# Second threshold of passive Q-switching

## Statement

A laser resonator contains a gain medium and a saturable absorber. Pumping has raised the inversion until the round-trip gain equals the total round-trip loss with the absorber unbleached. This is the first threshold. From there a weak seed flux grows into a giant pulse if and only if

$$
\frac{\ln(1/T_0^2)}{\ln(1/T_0^2)+\ln(1/R)+L}\;\frac{\sigma_{gs}}{\sigma}\;\frac{A}{A_s}\;>\;\frac{\gamma}{1-\beta},
\qquad \beta=\frac{\sigma_{es}}{\sigma_{gs}} .
\tag{1}
$$

A giant pulse here means a pulse whose peak flux stays above a fixed positive value when the seed flux tends to zero. If (1) fails, equality included, the flux falls from the start and never exceeds its seed value.

In physical terms, (1) requires the absorber's loss to fall faster than the gain, both measured as round-trip exponents at the start of the pulse.

## Symbols and conventions

- $T_0$ is the single-pass intensity transmission of the unbleached absorber, with $0<T_0<1$.
- $R$ is the power reflectivity of the output mirror.
- $L$ is the remaining round-trip loss, written as an exponent: it multiplies the intensity by $e^{-L}$.
- $\sigma$ is the cross section for which the gain coefficient is $\sigma n$, where $n$ is the inversion density.
- $\gamma$ is the drop in the number of inverted ions per photon added by stimulated emission, net of reabsorption.
- $\sigma_{gs}$ and $\sigma_{es}$ are the absorption cross sections of the absorber's ground and excited states, with $0\le\beta<1$.
- $A$ and $A_s$ are the beam areas in the gain medium and in the absorber.
- $l$ and $l_s$ are the lengths of the gain medium and of the absorber.
- $n_{gs}$ and $n_{es}$ are the densities of absorber centres in the ground and excited states, and $n_{s0}$ is their sum.
- $\Phi$ is the photon flux density in the gain medium, in photons per area and time, summed over both propagation directions.
- $t_r$ is the round-trip time.

Three abbreviations shorten the algebra:

$$
q=\ln\frac{1}{T_0^2},\qquad \ell=\ln\frac1R+L,\qquad G=q+\ell .
$$

It is assumed that $\ell>0$.

## Premises

1. The resonator is linear, so light crosses each element twice per round trip.
2. The beam has a flat transverse profile. The flux and the densities are uniform within each element, and interference fringes are averaged out.
3. The same photon rate passes through both elements. The flux density in the absorber is therefore $\Phi A/A_s$.
4. The net round-trip exponent changes little during one round trip.
5. During the pulse, pumping, spontaneous decay and recovery of the absorber are left out.
6. A centre that absorbs from the excited state returns to that state at once. Excited-state absorption then removes photons without changing $n_{gs}$ or $n_{es}$.
7. The pulse starts at the first threshold with $n=n_i$, $n_{gs}=n_{s0}$ and a seed flux $\Phi_0>0$.

**The factor $\gamma$ for a quasi-three-level medium.** Let $N_u$ and $N_l$ be the densities in the upper and lower manifolds. Fractions $f_u$ and $f_l$ of them occupy the two sublevels coupled by the light. These sublevels have equal degeneracy, and redistribution within each manifold is fast enough to keep the fractions constant. Then

$$
n=f_uN_u-f_lN_l .
$$

Each net stimulated photon lowers $N_u$ by one ion and raises $N_l$ by one ion. Hence $n$ falls by

$$
\gamma=f_u+f_l .
\tag{2}
$$

## Proof

### Step 1: rate equations

The net rate of stimulated emission per volume is $\sigma\Phi n$, and each event lowers the inversion by $\gamma$. In the absorber, ground-state centres are removed by the local flux $\Phi A/A_s$. Therefore

$$
\frac{dn}{dt}=-\gamma\sigma\Phi n,\qquad
\frac{dn_{gs}}{dt}=-\frac{A}{A_s}\sigma_{gs}\Phi n_{gs},\qquad
n_{es}=n_{s0}-n_{gs}.
\tag{3}
$$

In one round trip the intensity is multiplied by $e^{2\sigma nl}$ in the gain medium, by $e^{-2(\sigma_{gs}n_{gs}+\sigma_{es}n_{es})l_s}$ in the absorber, by $R$ at the output mirror and by $e^{-L}$ through the remaining loss. The logarithm of the product is the net exponent

$$
g=2\sigma nl-2(\sigma_{gs}n_{gs}+\sigma_{es}n_{es})l_s-\ell .
\tag{4}
$$

Thus $\ln\Phi$ changes by $g$ in the time $t_r$. By premise 4 this becomes

$$
\frac{d\Phi}{dt}=\frac{g}{t_r}\,\Phi .
\tag{5}
$$

### Step 2: the initial state

The unbleached absorber transmits $T_0=e^{-\sigma_{gs}n_{s0}l_s}$ in a single pass, so

$$
2\sigma_{gs}n_{s0}l_s=q .
$$

At the first threshold $g=0$ with $n_{gs}=n_{s0}$ and $n_{es}=0$. Equation (4) then gives

$$
2\sigma n_il=q+\ell=G .
\tag{6}
$$

### Step 3: bleaching as a function of inversion

Let $F(t)=\int_0^t\Phi\,dt'$ be the photon fluence in the gain medium since the start. The two rate equations in (3) integrate to

$$
\frac{n}{n_i}=e^{-\gamma\sigma F},\qquad
\frac{n_{gs}}{n_{s0}}=e^{-(A/A_s)\sigma_{gs}F}.
$$

With $x=n/n_i$, eliminating $F$ gives

$$
\frac{n_{gs}}{n_{s0}}=x^{\alpha},\qquad
\alpha=\frac{\sigma_{gs}}{\gamma\sigma}\,\frac{A}{A_s}.
\tag{7}
$$

The exponent $\alpha$ is the ratio of the fractional bleaching rate to the fractional depletion rate.

### Step 4: the net exponent during the pulse

The excited-state density is $n_{es}=n_{s0}(1-x^\alpha)$. Its contribution to the round-trip loss is $\beta q(1-x^\alpha)$. Inserting this, (6) and (7) into (4) gives

$$
g=Gx-q\left[x^\alpha+\beta(1-x^\alpha)\right]-\ell .
$$

The terms in $x^\alpha$ combine to $-(1-\beta)qx^\alpha$. The constant terms are $-\beta q-\ell=-G+(1-\beta)q$. Define

$$
s=\frac{(1-\beta)q}{G}.
$$

Since $0\le\beta<1$, $q>0$ and $\ell>0$, it follows that $0<s<1$. The net exponent is

$$
g=G\,h(x),\qquad h(x)=x-s\,x^\alpha-(1-s).
\tag{8}
$$

It vanishes at the start, because $h(1)=0$.

### Step 5: the initial slope

Differentiating (8) gives

$$
h'(x)=1-s\alpha x^{\alpha-1},\qquad h'(1)=1-s\alpha .
$$

Since $dx/dF=-\gamma\sigma x$, the net exponent changes with fluence at the start as

$$
\left.\frac{dg}{dF}\right|_{F=0}
=\gamma\sigma G\,(s\alpha-1)
=(1-\beta)q\,\sigma_{gs}\frac{A}{A_s}-\gamma\sigma G .
\tag{9}
$$

The first term on the right is the rate at which the absorber's loss falls. The second is the rate at which the gain falls. The net exponent rises at first order precisely when

$$
s\alpha>1 .
\tag{10}
$$

Inserting $s$ and $\alpha$ turns this into

$$
\frac{(1-\beta)q}{G}\,\frac{\sigma_{gs}}{\gamma\sigma}\,\frac{A}{A_s}>1 .
$$

Multiplication by the positive factor $\gamma/(1-\beta)$ gives (1). It remains to prove that this initial slope decides the whole evolution.

### Step 6: flux as a function of inversion

By (5), $\Phi$ stays positive, because $\ln\Phi$ has a bounded rate of change. By (3), $x$ then falls strictly with time and can replace time as the variable. Dividing (5) by $dx/dt=-\gamma\sigma\Phi x$ cancels $\Phi$:

$$
\frac{d\Phi}{dx}=-K\,\frac{h(x)}{x},\qquad K=\frac{G}{\gamma\sigma t_r}.
$$

Integration from the start at $x=1$ gives

$$
\Phi(x)=\Phi_0+K\,H(x),\qquad H(x)=\int_x^1\frac{h(y)}{y}\,dy .
\tag{11}
$$

The integrand is $1-sy^{\alpha-1}-(1-s)/y$, so

$$
H(x)=(1-x)-\frac{s}{\alpha}\,(1-x^\alpha)+(1-s)\ln x .
\tag{12}
$$

### Step 7: sufficiency

Let $s\alpha>1$. Since $s<1$, this implies $\alpha>1$. Then

$$
h''(x)=-s\alpha(\alpha-1)x^{\alpha-2}<0\qquad(0<x\le1),
$$

so $h$ is strictly concave. It has $h(1)=0$ and $h'(1)<0$, and is therefore positive just below $x=1$. As $x\to0$ it tends to $-(1-s)<0$. Hence $h$ has one zero $x_t$ between 0 and 1. It is positive for $x_t<x<1$ and negative for $0<x<x_t$.

While $x_t<x<1$, (11) gives $\Phi>\Phi_0$. The inversion thus decays at a fractional rate of at least $\gamma\sigma\Phi_0$ and reaches $x_t$ in a finite time. There the flux has its maximum

$$
\Phi_{\max}=\Phi_0+K\,H(x_t),\qquad H(x_t)>0 .
\tag{13}
$$

The term $KH(x_t)$ does not depend on $\Phi_0$. The peak therefore survives the limit $\Phi_0\to0$.

The pulse also ends. Below $x_t$ the flux falls as $x$ falls, and (12) gives $H\to-\infty$ as $x\to0$. The right side of (11) thus reaches zero at one value $x_f$ with $0<x_f<x_t$. The inversion cannot stop above $x_f$, because the flux there would remain positive and keep lowering it. Hence $x\to x_f$ and $\Phi\to0$. For a vanishing seed, $x_f$ is the root of $H(x_f)=0$ below $x_t$.

### Step 8: necessity

Let $s\alpha\le1$. Two cases cover all values of $\alpha$.

*Case $\alpha>1$.* The function $h$ is strictly concave and lies below its tangent at $x=1$. For $0<x<1$,

$$
h(x)<(1-s\alpha)(x-1)\le0 .
$$

*Case $\alpha\le1$.* For $0<x<1$ one has $x^\alpha\ge x$, so $1-x^\alpha\le1-x$. Writing (8) as $h=-(1-x)+s(1-x^\alpha)$ gives

$$
h(x)\le-(1-s)(1-x)<0 .
$$

In both cases $h<0$ for every $0<x<1$. By (11), $\Phi<\Phi_0$ as soon as $x<1$, and the flux continues to fall. No giant pulse forms. Together with Step 7 this proves the statement. $\blacksquare$

## Consequences for design

**Bleaching faster by fraction is not sufficient.** Condition (10) reads $\alpha>1/s$, and $1/s>1$. The absorber must therefore bleach faster than the gain depletes by more than the factor $1/s$, when both changes are taken as fractions of the initial populations.

**Limit on the absorber spot.** With all other parameters fixed, (1) is equivalent to

$$
\frac{A_s}{A}<\frac{(1-\beta)\,q}{G}\,\frac{\sigma_{gs}}{\gamma\sigma}.
\tag{14}
$$

**Limit on the initial transmission.** Let $r=(\sigma_{gs}/\sigma)(A/A_s)$. Multiplying (1) by $(1-\beta)(q+\ell)$ and collecting $q$ gives

$$
q\left[(1-\beta)r-\gamma\right]>\gamma\ell .
$$

If $(1-\beta)r\le\gamma$, no $T_0$ satisfies this. If $(1-\beta)r>\gamma$, the condition becomes

$$
T_0<\exp\!\left[-\frac{\gamma\ell}{2\left((1-\beta)r-\gamma\right)}\right].
\tag{15}
$$

## Numerical illustration: Tm:YLF with Cr²⁺:ZnS

Consider a model laser with a Tm:YLF gain crystal and a Cr²⁺:ZnS absorber at a wavelength of 1900 nm. All parameters in the table are assumed for this model. The premises above, including (2), are applied to it.

| Assumed parameter | Value |
|---|---|
| Upper sublevel fraction $f_u$ | 0.3 |
| Lower sublevel fraction $f_l$ | 0.03 |
| Gain cross section $\sigma$ | 1.2 × 10⁻²⁰ cm² |
| Absorber ground-state cross section $\sigma_{gs}$ | 5 × 10⁻¹⁹ cm² |
| Absorber excited-state cross section $\sigma_{es}$ | 5 × 10⁻²⁰ cm² |
| Initial transmission $T_0$ | 0.95 |
| Output mirror reflectivity $R$ | 0.9 |
| Remaining round-trip loss $L$ | 0.04 |
| Beam radius in the gain crystal | 0.2 mm |
| Beam radius in the absorber | 0.4 mm |

**Loss terms.** The absorber contributes $q=$ 0.103, and the other losses give $\ell=$ 0.145. Their sum is $G=$ 0.248, so the absorber's share is $q/G=$ 0.414.

**Left side of (1).** The cross-section ratio is $\sigma_{gs}/\sigma=$ 41.7. The area ratio is $A/A_s=$ 0.250, the square of the radius ratio. The product of the three factors is 4.31.

**Right side of (1).** Equation (2) gives $\gamma=$ 0.330, and the absorber cross sections give $\beta=$ 0.100. Hence $\gamma/(1-\beta)=$ 0.367.

The left side is larger, so the model laser passes the second threshold. The ratio of the two sides is $s\alpha=$ 11.8.

**Design limits.** With the other parameters fixed, (14) requires $A_s/A$ to be below 47.0. This corresponds to an absorber beam radius below 1.37 mm. With the original radii restored, (15) requires $T_0$ to be below 0.99735.

**Course of the pulse.** For a vanishing seed, the flux peaks when the inversion has fallen to the fraction $x_t=$ 0.628 of its initial value. The pulse ends at the fraction $x_f=$ 0.379.

At the two smaller absorber beam radii, the net exponent $g$ rises above zero as the inversion falls from $x=1$, and the flux peaks where $g$ returns to zero. At the limiting radius of 1.37 mm the curve leaves $x=1$ with zero slope and then turns negative, while at the largest radius it falls below zero at once. The curves follow (8), with all parameters except the absorber beam radius held at their values in the table.

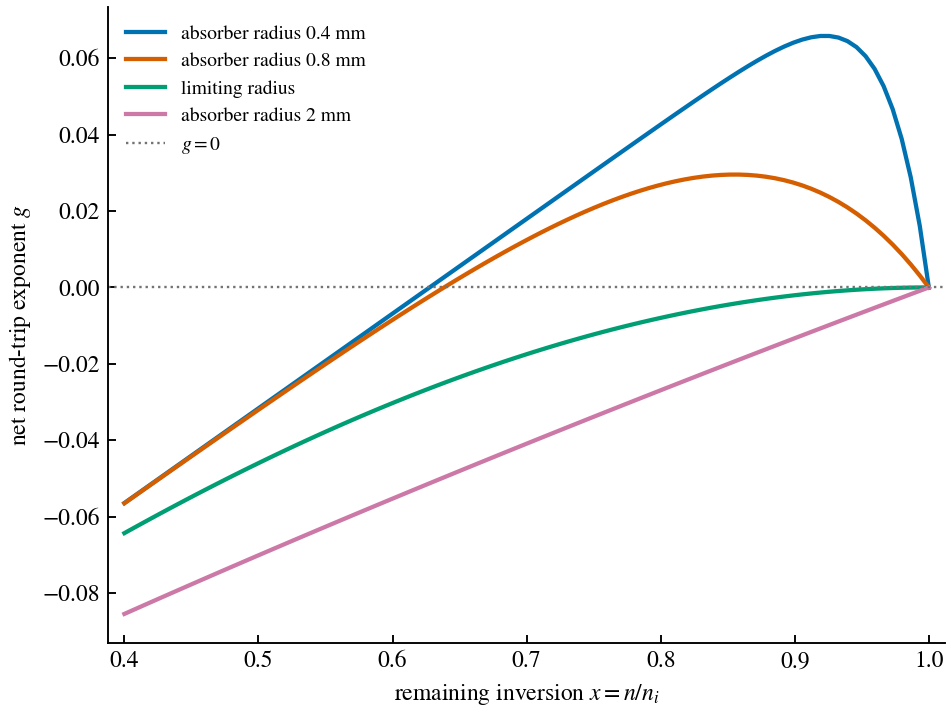

